# The crossover from AlCl₃ to AlCl over an aluminium source

**What is assumed.** A chlorine-bearing gas lies over aluminium, and the two chlorides exchange through

$$3\,\mathrm{AlCl(g)} = \mathrm{AlCl_3(g)} + 2\,\mathrm{Al(l)}. \tag{1}$$

Subscripts 1 and 3 denote AlCl and AlCl₃, so that $p_1$ and $p_3$ are their partial pressures. The standard pressure is $p^\circ$ = 1 bar, and $R$ is the gas constant. The results hold under four premises.

1. The gas is an ideal mixture of AlCl, AlCl₃ and a carrier that takes no part in the reaction. The model contains no other chloride.
2. The metal is pure and present in excess, and its chemical potential is taken as independent of pressure. It is liquid unless the solid is named; below the melting temperature this means the supercooled liquid.
3. Gas and metal are in equilibrium at one temperature $T$.
4. Per mole of reaction (1) as written, the standard enthalpy is $\Delta H^\circ=-H$ and the standard entropy is $\Delta S^\circ=-S$, with $H$ and $S$ positive constants.

The constancy of $H$ and that of $S$ are a single assumption. By Kirchhoff's relations, $d\Delta H^\circ/dT=\Delta C_p^\circ$ and $d\Delta S^\circ/dT=\Delta C_p^\circ/T$, so both follow from setting the heat capacity change $\Delta C_p^\circ$ of the reaction to zero.

The *crossover temperature* $T_\times$ is defined as the temperature at which the equilibrium gas has $p_1=p_3=p$. The symbol $p$ is thus the pressure of each chloride separately.

## From the Gibbs energy to the crossover

**Where the law of mass action comes from.** By premises 1 and 2 the chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}\quad(i=1,3),\qquad \mu_{\mathrm{Al}}=\mu_l^\circ(T).$$

Let the reaction advance by $d\xi$ at fixed temperature and total pressure. The amounts change by $dn_1=-3\,d\xi$, $dn_3=d\xi$ and $dn_{\mathrm{Al}}=2\,d\xi$, and the Gibbs energy changes at the rate

$$\frac{dG}{d\xi}=\mu_3+2\mu_{\mathrm{Al}}-3\mu_1=\Delta G^\circ+RT\ln\frac{p_3\,(p^\circ)^2}{p_1^3}. \tag{2}$$

Here $\Delta G^\circ=\mu_3^\circ+2\mu_l^\circ-3\mu_1^\circ$, which by premise 4 equals $-H+TS$. The metal is absent from the logarithm because its whole chemical potential is contained in $\Delta G^\circ$. Equilibrium requires $dG/d\xi=0$, which gives

$$\frac{p_3\,(p^\circ)^2}{p_1^3}=K(T),\qquad K(T)=\exp\left(\frac{H}{RT}-\frac{S}{R}\right). \tag{3}$$

Since $d\ln K/dT=-H/(RT^2)$, the constant $K$ falls as the source is heated.

**Why this stationary point is a minimum.** Write $p_i=(n_i/n)\,p_{\mathrm{tot}}$, where $n$ is the total amount of gas, carrier included, and $p_{\mathrm{tot}}$ is the total pressure. Three gas molecules become one, so $dn=-2\,d\xi$. Differentiating (2) once more gives

$$\frac{d^2G}{d\xi^2}=RT\left(\frac{9}{n_1}+\frac{1}{n_3}-\frac{4}{n}\right).$$

Because $n>n_1$, the first term in the bracket exceeds the magnitude of the last. Hence $G$ is convex in $\xi$, and (3) describes its single minimum.

**Equal pressures do not mean $K=1$.** Put $p_1=p_3=p$ in (3). One power of $p$ cancels and two remain, so the condition is $K=(p^\circ/p)^2$. Its logarithm is

$$\frac{H}{RT_\times}-\frac{S}{R}=2\ln\frac{p^\circ}{p}.$$

Multiplying by $R$ and solving for the temperature gives the result:

$$\boxed{\,T_\times=\frac{H}{S+2R\ln(p^\circ/p)}\,} \tag{4}$$

The factor 2 is the net number of gas molecules lost in reaction (1). The temperature $H/S$, at which $K=1$, is the crossover for the particular pressure $p=p^\circ$. For $p<p^\circ$ the logarithm is positive and $T_\times$ lies below $H/S$.

**What the denominator is.** Abbreviate it as

$$D=S+2R\ln\frac{p^\circ}{p}.$$

The partial molar entropy of an ideal gas at pressure $p$ exceeds its standard value by $R\ln(p^\circ/p)$. Reaction (1) removes two moles of gas net, so its entropy at the actual pressures is $-S-2R\ln(p^\circ/p)=-D$. Equation (4) therefore says $H=T_\times D$: the enthalpy released balances the entropy lost at the pressures that prevail.

A positive crossover temperature requires $D>0$, that is,

$$p<p^\circ\exp\frac{S}{2R}.$$

This condition is met by every $p\le p^\circ$ and is assumed from here on.

**Why the choice of standard pressure drops out.** Replace $p^\circ$ by $\lambda p^\circ$. The standard molar entropy of each gas falls by $R\ln\lambda$, so $S$ becomes $S-2R\ln\lambda$, while $H$ is unchanged. The logarithmic term in $D$ gains $2R\ln\lambda$. The two changes cancel, and $T_\times$ is the same, provided that $S$ and $p^\circ$ belong to the same convention.

## Which chloride prevails on which side

**A second condition is needed.** Away from the crossover, (3) is one equation for two pressures. To close the problem, hold the sum of the chloride pressures fixed:

$$P=p_1+p_3=2p.$$

Define the ratio $r=p_3/p_1$. Then $p_1=P/(1+r)$, and (3) becomes

$$r(1+r)^2=K\left(\frac{P}{p^\circ}\right)^2=4E, \tag{5}$$

where

$$E=K\left(\frac{p}{p^\circ}\right)^2=\exp\left[\frac{H}{R}\left(\frac1T-\frac1{T_\times}\right)\right].$$

The last form follows from $\ln E=H/(RT)-D/R$ and $D=H/T_\times$.

**Cooler sources favour AlCl₃.** The left side of (5) rises steadily from zero to infinity with $r$ and equals 4 at $r=1$. There is consequently one positive root at each temperature. For $T<T_\times$ we have $E>1$, hence $r>1$, and AlCl₃ prevails. For $T>T_\times$ we have $E<1$, and AlCl prevails.

The logarithmic derivative of the left side with respect to $\ln r$ is $1+2r/(1+r)=(1+3r)/(1+r)$. Differentiating the logarithm of (5) therefore gives

$$\left(\frac{\partial\ln r}{\partial T}\right)_P=-\frac{H}{RT^2}\,\frac{1+r}{1+3r},\qquad \left(\frac{\partial\ln r}{\partial\ln P}\right)_T=\frac{2(1+r)}{1+3r}. \tag{6}$$

The first is negative and the second positive: both cooling and compression shift the gas towards AlCl₃.

**Raising $p$ raises the crossover.** Since $dD/d\ln p=-2R$, equation (4) gives

$$\frac{dT_\times}{d\ln p}=\frac{2RH}{D^2}=\frac{2RT_\times^2}{H}>0. \tag{7}$$

The carrier enters through the chloride pressures and does not appear in (4) itself. Diluting the chlorides with more carrier at fixed total pressure lowers $p$ and so lowers $T_\times$.

**Which pressure goes into the formula.** If the sum $P$ is prescribed, (4) is to be used with $p=P/2$. If instead the chlorine content is prescribed as $Q=p_1+3p_3$, equal pressures mean $p=Q/4$. In that case $p_1=Q/(1+3r)$, and (5) is replaced by

$$r(1+3r)^2=K\left(\frac{Q}{p^\circ}\right)^2.$$

The left side again rises steadily with $r$, so cooler sources favour AlCl₃ under this constraint too. At the crossover AlCl carries one half of the gaseous aluminium but one quarter of the chlorine.

## How much AlCl remains below the crossover

**The composition in closed form.** Return to fixed $P$, and let $x=p_1/P=1/(1+r)$ be the fraction of the gaseous aluminium that is present as AlCl. With $r=(1-x)/x$, equation (5) reads

$$\frac{1-x}{x^3}=4E,\qquad\text{or}\qquad 4Ex^3+x=1. \tag{8}$$

Substitute $x=\sinh u/\sqrt{3E}$ and multiply by $3\sqrt{3E}$. The cubic turns into $4\sinh^3u+3\sinh u=3\sqrt{3E}$, whose left side is $\sinh 3u$. Thus

$$x=\frac{1}{\sqrt{3E}}\,\sinh\left[\frac13\,\operatorname{arsinh}\left(3\sqrt{3E}\right)\right]. \tag{9}$$

Equation (8) also gives $x=(4E)^{-1/3}(1-x)^{1/3}$, so $(4E)^{-1/3}$ is an upper bound on $x$, and their ratio tends to 1 as $x\to0$. On the cold side the AlCl fraction therefore varies as $\exp[-H/(3RT)]$, with one third of the reaction enthalpy in the exponent.

**The crossover has a width.** From $x=1/(1+r)$ and (6) at $r=1$, the slope at the crossover is $dx/dT=H/(8RT_\times^2)$, which is finite. Solving (8) for the temperature at which a chosen fraction $x$ is reached gives

$$\frac{1}{T(x)}=\frac{1}{T_\times}+\frac{R}{H}\ln\frac{1-x}{4x^3}, \tag{10}$$

for those $x$ that make the right side positive. The arguments of the logarithm at $x=1/10$ and $x=9/10$ stand in the ratio $9^4$, so

$$\frac{1}{T(1/10)}-\frac{1}{T(9/10)}=\frac{4R}{H}\ln 9.$$

On the scale of reciprocal temperature the width is set by $H$, and a change of pressure shifts the curve without altering its shape.

**Where the quartz comes in.** Assume that a quartz wall downstream does not disturb the source equilibrium, is inert to AlCl₃, and is attacked by AlCl according to

$$6\,\mathrm{AlCl}+3\,\mathrm{SiO_2}\rightarrow 2\,\mathrm{Al_2O_3}+3\,\mathrm{Si}+2\,\mathrm{AlCl_3}.$$

Each mole of AlCl can then consume at most half a mole of SiO₂. Per mole of aluminium leaving the source, the loss of SiO₂ is at most $x/2$ moles, whatever the rate of the attack. At $T_\times$ this bound is 1/4. A stricter bound corresponds to a smaller $x$, and (10) gives the source temperature that achieves it.

## What the supercooled liquid stands for

**The solid enters through an activity.** Let the metal melt at $T_m$ with a molar enthalpy of fusion $L>0$. Take $L$ and the entropy of fusion $L/T_m$ as constants. Then $\mu_l^\circ-\mu_s^\circ=L(1-T/T_m)$, and the activity of the solid relative to the liquid is

$$a=\exp\frac{\mu_s^\circ-\mu_l^\circ}{RT}=\exp\left[-\frac{L}{R}\left(\frac1T-\frac1{T_m}\right)\right], \tag{11}$$

which is less than 1 below $T_m$. Over the solid, (2) gains the term $2RT\ln a$. The effect is to replace $K$ by $K/a^2$, and hence $E$ by $E/a^2$ in (8) and (9).

Below $T_m$ this increases $E$, so the fraction $x_s$ over the solid is smaller than the fraction $x$ over the supercooled liquid. Dividing the two versions of (8) gives $(x_s/x)^3=a^2(1-x_s)/(1-x)$, and therefore

$$a^{2/3}<\frac{x_s}{x}<1. \tag{12}$$

The supercooled-liquid extrapolation thus gives an upper bound on the AlCl fraction over the solid.

**Which phase sets the crossover.** The replacement of $K$ by $K/a^2$ amounts to replacing $H$ by $H+2L$ and $S$ by $S+2L/T_m$. The crossover over the solid is then

$$T_{\times,s}=\frac{H+2L}{D+2L/T_m}=\frac{D\,T_\times+(2L/T_m)\,T_m}{D+2L/T_m}.$$

This is a mean of $T_\times$ and $T_m$ with positive weights, so $T_{\times,s}$ and $T_\times$ lie on the same side of $T_m$. If $T_\times>T_m$, the crossover over the stable phase is that of the liquid, equation (4). If $T_\times<T_m$, it is $T_{\times,s}$.

## Numerical illustration

**The model source.** Take a source at 550 °C, or $T$ = 823.15 K, with $p$ = 0.002 bar, so that the chloride pressures sum to $P$ = 0.004 bar. Assume the round model parameters $H$ = 400 kJ/mol, $S$ = 270 J/(mol K), $T_m$ = 930 K and $L$ = 10 kJ/mol. All the results below belong to this model. The source lies below $T_m$, so its liquid is supercooled.

**The crossover.** The pressure term is $2R\ln(p^\circ/p)$ = 103.3 J/(mol K), which makes $D$ = 373.3 J/(mol K). Equation (4) gives

$T_\times$ = 1071 K, or 798 °C.

The condition $K=1$ would have given 1481 K. Since $T_\times>T_m$, the crossover itself lies in the range of the stable liquid. By (7) it rises by 47.7 K per unit of $\ln p$. Had the figure of 0.002 bar denoted $P$ or $Q$, the crossover would be 1039 K or 1009 K, respectively. By (10), the AlCl fraction climbs from 1/10 at 683 °C to 9/10 at 885 °C.

Compared with the model source at $p$ = 0.002 bar, a gas at one tenth of that pressure turns to AlCl at a lower temperature, and a gas at ten times that pressure at a higher one. The figure shows the AlCl fraction (9) over the liquid, supercooled below $T_m$, with the same $H$ and $S$ throughout and $P=2p$ fixed along each curve. Each curve rises smoothly through $x=1/2$ at its own crossover, which moves from 798 °C down to 699 °C at the lower pressure and up to 921 °C at the higher.

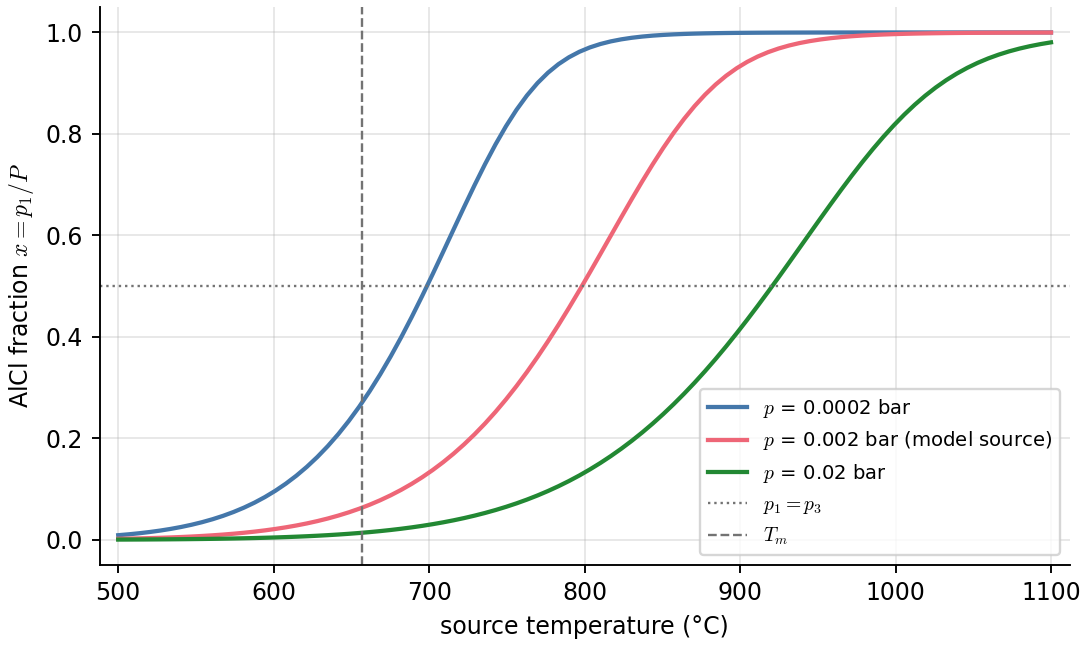

**The gas over the source.** The source is 248 K below the crossover, where $E$ = 7.61 × 10⁵. Equation (11) gives $a$ = 0.845, and (9) yields the following compositions.

| Metal phase | AlCl fraction (%) | $p_1$ (bar) | $p_3/p_1$ |
|---|---|---|---|
| Supercooled liquid | 0.688 | 2.75 × 10⁻⁵ | 144 |
| Solid | 0.616 | 2.46 × 10⁻⁵ | 161 |

The ratio $x_s/x$ = 0.894 lies between $a^{2/3}$ = 0.894 and 1, as (12) requires. For either phase, AlCl carries less than one hundredth of the gaseous aluminium, and the model wall can lose at most 0.00344 mol of SiO₂ per mole of aluminium that leaves the source.